# Deeper well, looser last level

Levels near dissociation for a 12-6 model well, reduced mass 40000 electron masses, no rotation. I held $C_6$ at 2000 atomic units and deepened the well by shrinking its repulsive core. I expected what most of us assume when a potential is revised to be deeper: the last bound level should end up more tightly held.

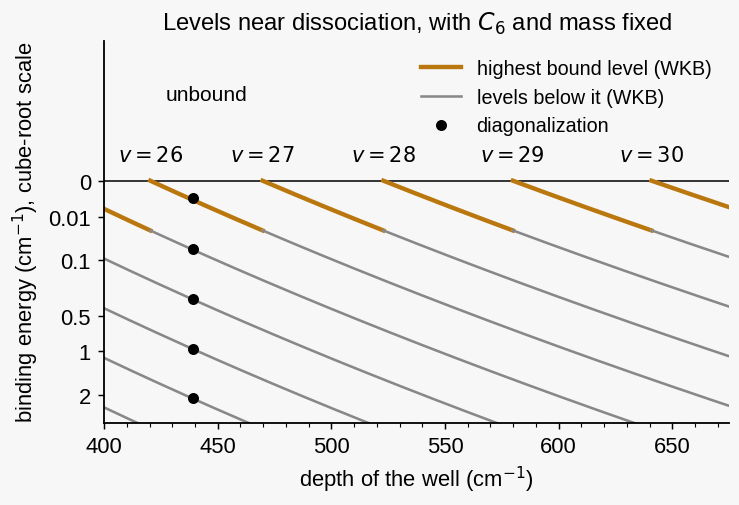

Follow the orange, not any single curve. Draw a vertical line at a depth of 460 cm⁻¹ and another at 530, and compare where they meet it. The extra 70 cm⁻¹ has not bought a tighter last level.

Each individual level does sink steadily. But the title of "highest" keeps passing to a newcomer at zero, and every complete orange stroke gives it up at the same height. That common floor is what needs explaining. The wells differ by more than 200 cm⁻¹ across the plot, and the floor ignores it.

**Suspicion:** the floor belongs to the tail alone. Near dissociation, semiclassical (WKB) quantization in a $-C_6/R^6$ tail gives

$$\varepsilon_v \simeq \frac{k_6^3}{\sqrt{C_6}}\,(v_D-v)^3,$$

where $\varepsilon_v$ is the binding energy of level $v$, $v_D$ is the generally non-integer index at threshold, and $k_6$ depends only on the mass. To leading order, the inner well enters only through $v_D$. A new level arrives when $v_D$ reaches the next integer, and at that moment the old top level has $v_D-v=1$. Its binding is then just the prefactor. In atomic units $k_6=0.01717$, so

$$\frac{(0.01717)^3}{\sqrt{2000}}\approx1.13\times10^{-7}\,E_h\approx0.025\ \mathrm{cm^{-1}}.$$

**Test with a ruler:** the vertical scale is a cube root, so I measure from the zero line to the floor, divide by the distance from zero to the 0.01 tick, cube the ratio and multiply by 0.01 cm⁻¹. The result agrees with the sum to within what a ruler can do on this plot. No well depth went into the sum.

So the depth decides where in the allowed interval the last level sits, while the tail and the mass decide how wide the interval is. The prefactor scales as $\mu^{-3/2}C_6^{-1/2}$, with $\mu$ the reduced mass, which upsets a second intuition: a *stronger* van der Waals attraction *lowers* the ceiling on the last level's binding. Doubling $C_6$ multiplies it by 0.71.

The orange strokes are also nearly straight. Halfway in depth between two arrivals, the cube root of the binding is therefore about half its final value, and the binding itself only about an eighth: $0.025/8\approx0.003$ cm⁻¹. For a well depth picked blindly from one such interval, the odds are about even that the last level is bound by less than that.

**How far to trust the floor:** the curves are WKB, which is at its worst for the top level. The uppermost black dot, from diagonalization at one depth, sits slightly above its stroke: the true level is less bound. At threshold the quantum correction for an $R^{-6}$ tail is known: a level appears only when $v_D=v+\tfrac18$. The old top level therefore keeps its title until $v_D-v\approx1.125$, and the maximum binding becomes

$$0.025\times1.125^3\approx0.036\ \mathrm{cm^{-1}},$$

neglecting that level's own, much smaller shift. The true floor lies over a third lower in energy than the drawn one, but it is still set by $C_6$ and $\mu$.

**For the next potential revision:** if the tail is known and only the depth has changed, don't infer even the sign of the change in the last level's binding. First find out whether another level has come in.